\noindent\textbf{Student:} I want the desorption energy of HCl on a chlorinated alumina surface from the temperature at which the desorption signal peaks. But the rate constant contains an energy and a prefactor, and a peak temperature is one number. How do I get the energy without guessing the prefactor?

\textbf{Lecturer:} By recording the peak at two or more heating rates. We start from four premises, which define a model of the surface. First, it holds a single kind of adsorbed unit, each unit leaves as one HCl molecule independently of the others, and nothing readsorbs. With $\theta$ the fraction of occupied sites and $t$ the time, the desorption rate per site is then of first order:
\begin{equation}
r\equiv-\frac{d\theta}{dt}=k\,\theta .
\label{eq:rate}
\end{equation}
Second, the rate constant has the Arrhenius form
\begin{equation}
k(T)=\nu\exp\!\left(-\frac{E}{RT}\right),
\label{eq:arrhenius}
\end{equation}
where $R$ is the gas constant, and the prefactor $\nu$ and the molar activation energy $E$ are positive and independent of temperature and coverage. This $E$ is what we mean by the desorption energy. Third, the surface has a uniform temperature that rises at a constant heating rate $\beta>0$,
\begin{equation}
T=T_0+\beta t ,
\label{eq:ramp}
\end{equation}
from an initial coverage $\theta_0>0$. Fourth, the recorded signal is proportional to $r$ at the same instant, with a factor that stays constant during a run.

\textbf{Student:} Your rate constant grows throughout the ramp. Why should the signal have a peak at all, and why a single one?

\textbf{Lecturer:} Because the coverage falls while $k$ grows. Equation~\eqref{eq:ramp} gives $d/dt=\beta\,d/dT$, so Eq.~\eqref{eq:rate} becomes
\begin{equation}
\frac{d\ln\theta}{dT}=-\frac{k(T)}{\beta}.
\label{eq:lntheta}
\end{equation}
Here and below, $d\ln q$ stands for $dq/q$, whatever the unit of $q$. Integrating from $T_0$ and multiplying the resulting coverage by $k$ gives the whole desorption trace,
\begin{equation}
r(T)=\theta_0\,k(T)\exp\!\left[-\frac{1}{\beta}\int_{T_0}^{T}k(T')\,dT'\right].
\label{eq:trace}
\end{equation}
Since $r$ is positive, it rises and falls with its logarithm. That logarithm has the derivative of $\ln k$, taken from Eq.~\eqref{eq:arrhenius}, plus that of $\ln\theta$, taken from Eq.~\eqref{eq:lntheta}:
\begin{equation}
\frac{d\ln r}{dT}=\frac{E}{RT^2}-\frac{\nu}{\beta}\exp\!\left(-\frac{E}{RT}\right).
\label{eq:lnr}
\end{equation}
As $T$ increases, the first term decreases towards zero and the subtracted term increases towards $\nu/\beta$. The right side therefore decreases strictly and ends up negative. Now add a fifth premise: the ramp starts cold enough that
\begin{equation}
\frac{k(T_0)}{\beta}<\frac{E}{RT_0^2},
\label{eq:start}
\end{equation}
and it continues until the signal falls. The right side of Eq.~\eqref{eq:lnr} then starts positive and crosses zero once, so the trace has a single maximum. Call its temperature $T_p$. Setting Eq.~\eqref{eq:lnr} to zero there and multiplying by $\beta R/E$ gives the peak condition
\begin{equation}
\frac{\beta}{T_p^2}=\frac{\nu R}{E}\exp\!\left(-\frac{E}{RT_p}\right).
\label{eq:peak}
\end{equation}

\textbf{Student:} You never evaluated the integral in Eq.~\eqref{eq:trace}, and the initial coverage has vanished. Have you dropped something?

\textbf{Lecturer:} No term was dropped. Differentiating the logarithm of Eq.~\eqref{eq:trace} turns the integral into its integrand, so its value is not needed. The initial coverage multiplies the entire trace by a constant, as does the calibration factor of the detector, and a constant factor does not move a maximum. Under these premises $T_p$ is set by $E$, $\nu$ and $\beta$, and is independent of $\theta_0$ and $T_0$.

\textbf{Student:} Then Eq.~\eqref{eq:peak} already relates $E$ to one measured peak. The prefactor will end up under a logarithm, so why would a guess do much harm?

\textbf{Lecturer:} We can calculate the harm. Define the reduced energy $u=E/(RT_p)$, and let $W(z)$ be the Lambert function, the positive solution of $We^{W}=z$ for $z>0$. Equation~\eqref{eq:peak} rearranges to $ue^{u}=\nu T_p/\beta$, so that
\begin{equation}
E=RT_p\,W\!\left(\frac{\nu T_p}{\beta}\right).
\label{eq:single}
\end{equation}
Hold the measured $T_p$ and $\beta$ fixed and vary the guess. The logarithmic differential of $ue^{u}=\nu T_p/\beta$ is $(1+1/u)\,du=d\ln\nu$, and therefore
\begin{equation}
\frac{\partial E}{\partial\ln\nu}=RT_p\,\frac{u}{1+u}.
\label{eq:guess}
\end{equation}
For $u\gg1$, each factor of ten in the guess moves the energy by about $RT_p\ln10$. Moreover, Eq.~\eqref{eq:single} supplies an energy for every positive $\nu$, and each such pair reproduces your peak temperature. One peak position cannot tell you that the guess was wrong.

\textbf{Student:} And what does a second heating rate add? The same unknown prefactor is present in that run too.

\textbf{Lecturer:} Because it is the same, it cancels. To take the logarithm of Eq.~\eqref{eq:peak} we need a dimensionless argument, so divide both sides by the reference value $c^\circ=1\ \mathrm{K^{-1}\,s^{-1}}$ and define
\begin{equation}
x=\frac{1}{T_p},\qquad y=\ln\frac{\beta}{c^\circ T_p^2}.
\label{eq:xy}
\end{equation}
The peak condition becomes
\begin{equation}
y=\ln\frac{\nu R}{c^\circ E}-\frac{E}{R}\,x .
\label{eq:line}
\end{equation}
By the second premise, the first term on the right is the same in every run. Runs at different heating rates thus lie on a straight line of slope $-E/R$. The prefactor and the choice of $c^\circ$ affect the intercept and leave the slope alone. Take a slow run $a$ and a fast run $b$, with heating rates $\beta_a<\beta_b$ and peak temperatures $T_a$ and $T_b$. Subtracting their equations removes the intercept:
\begin{equation}
E=R\,\frac{y_b-y_a}{x_a-x_b}
=R\,\frac{\ln(\beta_b/\beta_a)-2\ln(T_b/T_a)}{1/T_a-1/T_b}.
\label{eq:result}
\end{equation}
This is the desorption energy with no assumed prefactor. Once it is known, either run gives the prefactor through Eq.~\eqref{eq:peak}:
\begin{equation}
\nu=\frac{E\beta}{RT_p^2}\exp\!\left(\frac{E}{RT_p}\right).
\label{eq:nu}
\end{equation}

\textbf{Student:} The peak temperature appears on both axes, which looks circular. And your denominator would vanish if the peak did not move.

\textbf{Lecturer:} Both coordinates are computed from the rate you set and the temperature you read, and neither contains an unknown. Two runs fix the two parameters, and every further run must fall on the same line if the premises hold. As for the denominator, take the logarithmic differential of Eq.~\eqref{eq:peak} at fixed $E$ and $\nu$. It reads $d\ln\beta-2\,d\ln T_p=u\,d\ln T_p$, or
\begin{equation}
\frac{d\ln T_p}{d\ln\beta}=\frac{1}{u+2}.
\label{eq:shift}
\end{equation}
This is positive, so faster heating moves the peak to a higher temperature. Hence $T_b>T_a$, and the denominator is positive.

\textbf{Student:} But for large $u$, Eq.~\eqref{eq:shift} says that $T_p$ changes much less than $\beta$ does. Why not treat $T_p^2$ as a constant and plot the logarithm of $\beta$ alone?

\textbf{Lecturer:} Because the slope is itself measured across that small change of $T_p$. From Eq.~\eqref{eq:xy}, $d\ln\beta=dy+2\,d\ln T_p$, and $d\ln T_p=-dx/x=-T_p\,dx$. With $dy=-(E/R)\,dx$ this gives
\begin{equation}
\frac{d\ln\beta}{d(1/T_p)}=-\frac{E}{R}-2T_p=-\frac{E+2RT_p}{R}.
\label{eq:lnbeta}
\end{equation}
Your plot is a curve, since its local slope depends on $T_p$. If you read that slope as $-E/R$, you overestimate the energy by $2RT_p$, which is a fraction $2/u$ of it. For the chord between two runs, Eq.~\eqref{eq:result} shows that your apparent energy is
\begin{equation}
E_{\mathrm{app}}\equiv R\,\frac{\ln(\beta_b/\beta_a)}{x_a-x_b}=E+2RT_m,
\qquad T_m=\frac{\ln(T_b/T_a)}{x_a-x_b}.
\label{eq:chord}
\end{equation}
Because $\ln(T_b/T_a)$ is the integral of $1/x$ from $x_b$ to $x_a$, the temperature $T_m$ is the mean of $T_p=1/x$ over that interval and lies between $T_a$ and $T_b$. Bringing the two heating rates closer together therefore does not remove the excess. You must subtract $2RT_m$, or use Eq.~\eqref{eq:line} from the start.

\textbf{Student:} Then I have traded a guessed prefactor for a small difference of two temperatures. What happens if my thermometer is off?

\textbf{Lecturer:} Differentiate Eq.~\eqref{eq:result} with the heating rates held fixed. Write it as $E\,(x_a-x_b)=R\,(y_b-y_a)$. A reading error $\delta T$ changes the coordinates of its run by $\delta x=-\delta T/T_p^2$ and $\delta y=-2\,\delta T/T_p$. Collecting the terms of first order in the errors gives
\begin{equation}
\delta E=\frac{1}{x_a-x_b}\left[\frac{E+2RT_a}{T_a^2}\,\delta T_a-\frac{E+2RT_b}{T_b^2}\,\delta T_b\right].
\label{eq:error}
\end{equation}
If both readings have the same offset $\delta T$, the bracket equals $[E(x_a^2-x_b^2)+2R(x_a-x_b)]\,\delta T$. The difference $x_a-x_b$ then divides out:
\begin{equation}
\delta E=\left[E\left(\frac{1}{T_a}+\frac{1}{T_b}\right)+2R\right]\delta T .
\label{eq:offset}
\end{equation}
An error confined to one run has no such cancellation and remains divided by $x_a-x_b$. By Eq.~\eqref{eq:shift}, you enlarge that denominator by widening the range of heating rates. The sign follows from Eq.~\eqref{eq:error} as well: a reading that is too high in the fast run lowers the inferred energy.

\textbf{Student:} I still doubt the first premise. Suppose the chlorine and the hydrogen sit on separate sites and must meet before HCl can leave. Would the initial coverage still drop out?

\textbf{Lecturer:} It would not. For this question, replace the first premise by $r=k\theta^2$, where $\theta$ is the common coverage of the two randomly mixed partners, and take the limit $T_0\to0$. Keep the Arrhenius form and the linear ramp. The rate law becomes $d(1/\theta)/dT=k/\beta$, so the coverage $\theta_p$ at the peak obeys
\begin{equation}
\frac{1}{\theta_p}=\frac{1}{\theta_0}+\frac{1}{\beta}\int_0^{T_p}k(T')\,dT' .
\label{eq:second}
\end{equation}
Now $d\ln r/dT=E/(RT^2)-2k\theta/\beta$, which vanishes when $1/\theta_p=2k(T_p)RT_p^2/(\beta E)$. This time we need the integral. The substitution $E/(RT')=u+v$ turns it into
\begin{equation}
\int_0^{T_p}k\,dT'=k(T_p)\,\frac{RT_p^2}{E}\,g(u),
\qquad g(u)=\int_0^\infty\frac{e^{-v}\,dv}{(1+v/u)^2}.
\label{eq:g}
\end{equation}
Inserting both expressions into Eq.~\eqref{eq:second} gives $1/\theta_0=(2-g)\,k(T_p)RT_p^2/(\beta E)$. Solve for $\beta/T_p^2$ and take the logarithm:
\begin{equation}
y=\ln\frac{\theta_0\nu R}{c^\circ E}-\frac{E}{R}\,x+\ln\bigl[2-g(u)\bigr].
\label{eq:line2}
\end{equation}
The initial coverage has entered the intercept. If it changes between runs, its logarithm contributes to $y_b-y_a$ and is mistaken for part of the energy.

\textbf{Student:} Even if I hold the initial coverage fixed, the last term varies from run to run. Doesn't that spoil the slope?

\textbf{Lecturer:} It changes the slope by an amount we can bound. Since $u=Ex/R$, differentiation at fixed $\theta_0$ gives
\begin{equation}
\frac{dy}{dx}=-\frac{E}{R}\left[1+\frac{g'(u)}{2-g(u)}\right],
\qquad g'(u)=\frac{2}{u^2}\int_0^\infty\frac{v\,e^{-v}\,dv}{(1+v/u)^3}.
\label{eq:slope2}
\end{equation}
For $v>0$ the denominators in the integrals for $g$ and $g'$ exceed one, and the integrals of $e^{-v}$ and $ve^{-v}$ both equal one. Thus $0<g<1$ and $0<g'<2/u^2$, and the slope overestimates $E$ by a fraction smaller than $2/u^2$. So keep the initial coverage fixed while you vary the heating rate: the slope then gives $E$ for the first-order law, and gives it within this bound for the second-order law. To tell the two laws apart, vary $\theta_0$ at fixed $\beta$. The peak of Eq.~\eqref{eq:line} stays in place, while that of Eq.~\eqref{eq:line2} moves.

\textbf{Student:} Then show me with numbers that the first-order line returns the energy, and how far the two shortcuts miss it.

\textbf{Lecturer:} Take a model chlorinated alumina surface that releases HCl by Eq.~\eqref{eq:rate}, with the assumed values $E=150\ \mathrm{kJ/mol}$ and $\nu=1 \times 10^{15}\ \mathrm{s^{-1}}$. Everything that follows from them belongs to this model and is no measured property of alumina. Start each ramp at $T_0=300\ \mathrm{K}$, which satisfies Eq.~\eqref{eq:start} for the four heating rates below. To generate the peak temperatures, put $T_p=E/(Ru)$ into Eq.~\eqref{eq:peak}, which becomes $u^2e^{u}=\nu E/(R\beta)$. Taking the square root and dividing by two brings it to the form that defines $W$, so
\begin{equation}
u=2\,W\!\left(\frac{1}{2}\sqrt{\frac{\nu E}{R\beta}}\right),\qquad T_p=\frac{E}{Ru}.
\label{eq:tp}
\end{equation}
The four runs give these points:
\begin{center}
\begin{tabular}{cccc}
\hline
$\beta$ (K/s) & $T_p$ (K) & $10^3\,\mathrm{K}/T_p$ & $y$ \\
\hline
$0.5$ & $477.66$ & $2.0935$ & $-13.031$ \\
$1$ & $486.13$ & $2.0571$ & $-12.373$ \\
$3$ & $500.17$ & $1.9993$ & $-11.331$ \\
$10$ & $516.49$ & $1.9362$ & $-10.192$ \\
\hline
\end{tabular}
\end{center}
Now treat the first two columns as data, keeping the unrounded values. The slowest and fastest runs give $y_b-y_a=2.839$ and $x_a-x_b=1.574 \times 10^{-4}\ \mathrm{K^{-1}}$. Equation~\eqref{eq:result} returns $E=150.0\ \mathrm{kJ/mol}$, and Eq.~\eqref{eq:nu} then returns $\nu=1.0 \times 10^{15}\ \mathrm{s^{-1}}$. The two middle runs give the same energy, as points on one line must.

Your plot of $\ln\beta$ alone gives $E_{\mathrm{app}}=158.3\ \mathrm{kJ/mol}$ from the outer pair. The excess is $2RT_m=8.3\ \mathrm{kJ/mol}$ with $T_m=496.6\ \mathrm{K}$, or $5.5$ percent of $E$. Your other shortcut, Eq.~\eqref{eq:single} applied to the run at $1\ \mathrm{K/s}$ with an assumed guess of $\nu=1 \times 10^{13}\ \mathrm{s^{-1}}$, gives $131.9\ \mathrm{kJ/mol}$, which is too low by $18.1\ \mathrm{kJ/mol}$.

Compare both shortcuts with the slope result in the figure, where the horizontal lines mark $E$ and $E_{\mathrm{app}}$ from the outer pair, and the curves show Eq.~\eqref{eq:single} against the guessed prefactor for the runs at $0.5$ and $10\ \mathrm{K/s}$, with their peak temperatures held fixed. Each factor of ten in the guess moves the energy by roughly $9.5\ \mathrm{kJ/mol}$, so missing the prefactor by that much already costs more than plotting $\ln\beta$ alone. The two curves cross only at $\nu=1 \times 10^{15}\ \mathrm{s^{-1}}$ and $E=150.0\ \mathrm{kJ/mol}$, the one pair that reproduces both peaks and the one that Eqs.~\eqref{eq:result} and \eqref{eq:nu} return.

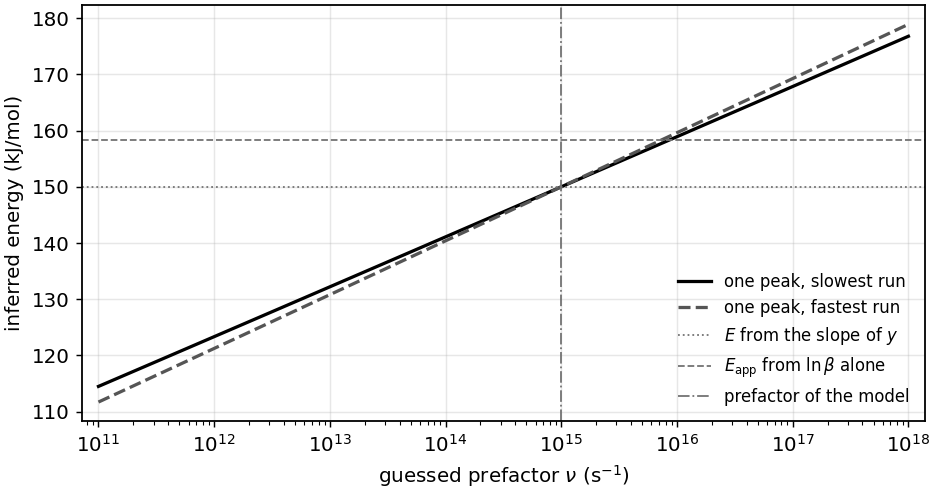

\textbf{Student:} And is your slope still better than those shortcuts if the thermometer reads $1\ \mathrm{K}$ too high?

\textbf{Lecturer:} For the two outer runs of this model it is. If both carry that offset, Eq.~\eqref{eq:offset} raises the energy by $0.62\ \mathrm{kJ/mol}$. If the fast run alone carries it, Eq.~\eqref{eq:error} lowers the energy by $3.8\ \mathrm{kJ/mol}$. Both errors are smaller than the excess from plotting $\ln\beta$ alone, and that excess is in turn smaller than the error from the guessed prefactor.